Dissolution time of a disc void between drops: response to changed conditions

Question

In ultraviolet imprint, merging drops of an acrylate resist trap an air void of radius R₀ = 10 µm. The void spans the gap between template and wafer and closes as its gas dissolves and diffuses to a distant rim. Predict the sign and size of the change in dissolution time t when, one at a time:

(i) the initial radius is doubled;
(ii) the rim radius is halved;
(iii) air is replaced, in void and resist, by a gas with 5 times the diffusivity and half the solubility;
(iv) the gap is halved at the same R₀;
(v) the resist at the rim is kept free of gas;
(vi) the liquid is pressed until the gas pressure doubles, for a void of the same R₀;
(vii) the gas pressure is doubled in the same way, for the same amount of trapped gas.

Premises

• Template and wafer are rigid, parallel and impermeable, a distance h apart. The void is a cylinder of radius R and height h. The dissolved concentration c depends on the radial coordinate r and is uniform across the gap.
• Air counts as one ideal gas at fixed temperature T. Its number density in the void is c_g = p_g/(k_B T). Pressures are absolute.
• The liquid pressure p_l is uniform and constant. The Young–Laplace law is applied with the meniscus curvature across the gap and without the in-plane curvature: p_g = p_l + p_c, with p_c = 2γ cos θ/h. Here γ is the surface tension and θ the contact angle on both walls. Hence p_g and c_g stay constant as the void shrinks.
• Henry's law holds at the void edge: c(R) = K c_g, with a dimensionless solubility K.
• A fixed rim at r = b > R₀ is held at c(b) = K p_s/(k_B T). The saturation pressure p_s obeys 0 ≤ p_s < p_g.
• Gas moves through the liquid by diffusion with constant D, without advection. The profile is quasi-steady: at each moment it is the steady one for the current R.

With the saturation ratio s = p_s/p_g, the dissolved excess at the void edge over the rim is

Δc = c(R) − c(b) = K c_g (1 − s).  (1)

Dissolution time

Steady radial diffusion requires r dc/dr to be independent of r. The two boundary values then fix

c(r) = c(b) + Δc ln(b/r)/ln(b/R).  (2)

By Fick's law the number of molecules leaving per unit time is

J = −2πrhD dc/dr = 2πhD Δc/ln(b/R).

The void holds N = πR²h c_g molecules. With running time t′, the balance dN/dt′ = −J gives

R dR/dt′ = −D Δc/[c_g ln(b/R)].  (3)

The factor h has cancelled. Separate the variables and use

∫ R ln(b/R) dR = (R²/4)[2 ln(b/R) + 1],

whose right side tends to zero as R → 0. Integration from R₀ to 0 gives

t = [c_g R₀²/(4D Δc)] Λ,  Λ = 2 ln(b/R₀) + 1.  (4)

Insert (1):

t = R₀² Λ/[4DK(1 − s)].  (5)

Base case

Take T = 300 K and p_l = p_s = 100 kPa. The following are assumed parameters of a model resist, and all times below are the model's: b = 40 µm, h = 100 nm, γ cos θ = 0.025 N/m, D = 1000 µm²/s, K = 0.02.

Then p_c = 500 kPa, p_g = 600 kPa, s = 0.167 and Λ = 3.77. The densities are c_g = 1.45 × 10²⁰ cm⁻³ and Δc = 2.41 × 10¹⁸ cm⁻³. Equation (4) gives t₀ = 5.66 s.

Prediction by reasoning

For a parameter q define the sensitivity S = ∂ln t/∂ln q, taken from (5) at the base case. If q is multiplied by f and S is held at its base value, the estimate is t/t₀ ≈ f^S. From here on Λ and s denote base values.

(i) Longer, by less than a factor 4. The larger void has to pass through the base radius, so it takes longer. It holds 4 times the gas, but its edge lies nearer the rim, which raises J. S = 2 − 2/Λ = 1.47; estimate 2.77.

(ii) Shorter. A nearer rim steepens the gradient, but b enters through a logarithm. S = 2/Λ = 0.530; estimate 0.692.

(iii) Shorter. The outflow is proportional to the product DK, and the gas to be removed is unchanged. S = −1 for each factor. The product rises by 5/2, so the ratio is 2/5.

(iv) Slightly shorter. Void volume and outflow area halve together, and that effect cancels. What remains is the rise of p_c, which lowers s. For q = h, S = (p_c/p_g) s/(1 − s) = 0.167; estimate 0.891.

(v) Shorter by the fraction s. The driving factor 1 − s rises to 1, so the ratio is 1 − s.

(vi) Slightly shorter. Doubling p_g doubles the edge concentration, but it also doubles the gas to be removed. The gain comes from the rim concentration, which does not rise with p_g. S = −s/(1 − s) = −0.200; estimate 0.871.

(vii) Shorter, to about a half. Take the compression as complete before dissolution starts. At fixed N and h, Boyle's law gives R₀ ∝ p_g^(−1/2). The sensitivity is that of (vi) minus half that of (i): S = −s/(1 − s) − (1 − 1/Λ) = −0.935; estimate 0.523.

Calculation

Put the changed values into (5) and divide by t₀.

(i) Λ drops by 2 ln 2 and R₀² rises fourfold: t/t₀ = 4(Λ − 2 ln 2)/Λ.

(ii) Λ drops by the same amount: t/t₀ = (Λ − 2 ln 2)/Λ.

(iii) t/t₀ = 2/5.

(iv) The gas pressure becomes p_l + 2p_c = 1100 kPa: t/t₀ = (1 − s)/[1 − p_s/(p_l + 2p_c)].

(v) t/t₀ = 1 − s.

(vi) The liquid pressure has to rise to 700 kPa: t/t₀ = (1 − s)/(1 − s/2).

(vii) Multiplying p_g by m at fixed N divides R₀² by m, adds ln m to Λ and divides s by m:

t/t₀ = (1/m) · [(Λ + ln m)/Λ] · (1 − s)/(1 − s/m).  (6)

Here m = 2, and the void starts at a radius of 7.07 µm.

The quasi-steady balance (3) leaves out changes in the excess gas stored in the liquid. Integrate c − c(b) from (2) over the annulus at the start and divide by N. With x = b/R₀, and with the values of each case, the relative size of this store is

η = (Δc/c_g)[(x² − 1)/(2 ln x) − 1].

Case | t (s) | t/t₀ | Predicted t/t₀ | η
base | 5.66 | 1 | 1 | 0.074
(i) radius doubled | 14.3 | 2.53 | 2.77 | 0.019
(ii) rim halved | 3.58 | 0.633 | 0.692 | 0.019
(iii) other gas | 2.26 | 0.400 | 0.400 | 0.037
(iv) gap halved | 5.19 | 0.917 | 0.891 | 0.080
(v) rim degassed | 4.72 | 0.833 | 0.833 | 0.088
(vi) pressed, same R₀ | 5.14 | 0.909 | 0.871 | 0.081
(vii) pressed, same N | 3.04 | 0.538 | 0.523 | 0.15

Consequences

• Each prediction has the calculated sign and lies within a tenth of the calculated ratio. The estimate for (i) is high because S = 2 − 2/Λ falls as the void edge approaches the rim.

• The ratio for (i) is 4 times that for (ii). The two geometries have the same b/R₀ and differ by a factor 2 in scale, and at fixed b/R₀ the time goes as R₀².

• At fixed R₀, b, D and K, gap, pressure and degassing act through s. Since s cannot be negative, (5) has the floor R₀²Λ/(4DK) = 4.72 s, which (v) reaches. No combination of these three changes saves more than 16.7 % of t₀.

• At fixed N, pressure also reduces the starting radius, and (vii) falls below that floor. Its ratio stays above 1/2 because the longer diffusion path outweighs the gain in 1 − s. Setting (6) equal to 1/2 gives m = 2.18: halving the dissolution time of the trapped gas takes a liquid pressure of 806 kPa.

Pressing at fixed N shortens the time far more than pressing at fixed R₀, as the plot of t/t₀ against the pressure factor m shows, with b, h, D, K and p_s at their base values. At fixed R₀ the time levels off above the floor 1 − s = 0.833, whereas at fixed N it follows (6) through that floor and reaches 1/2 at m = 2.18. The estimate m^S stays close to the calculated curve at fixed N, but at fixed R₀ it misses the levelling off and wrongly drops below the floor.

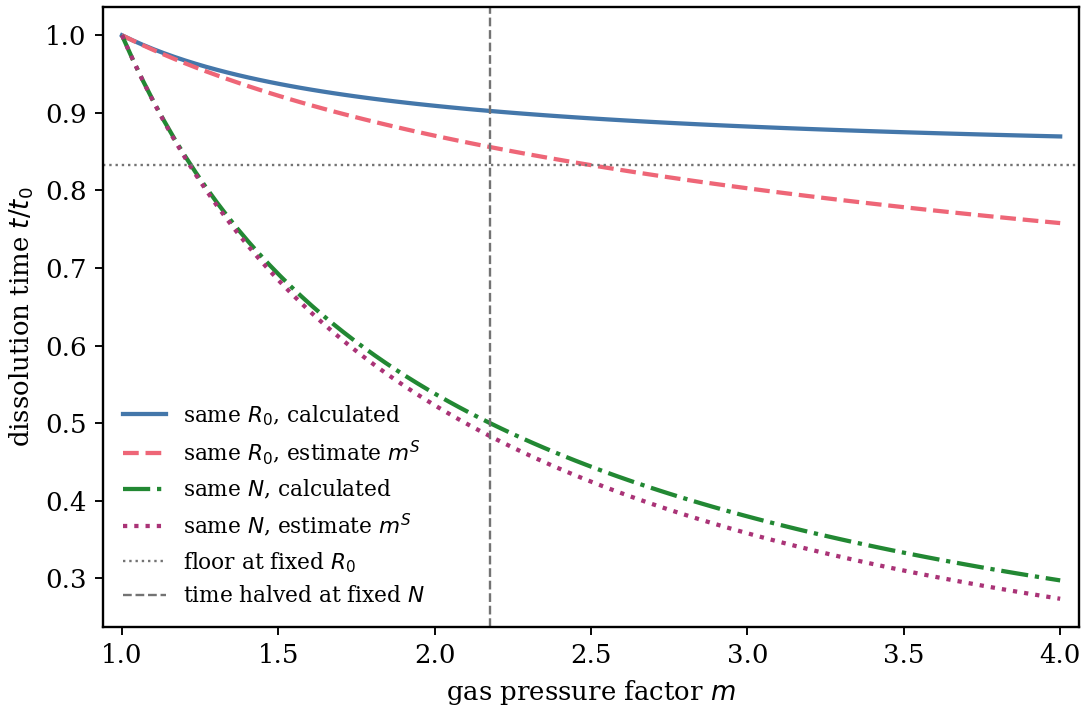

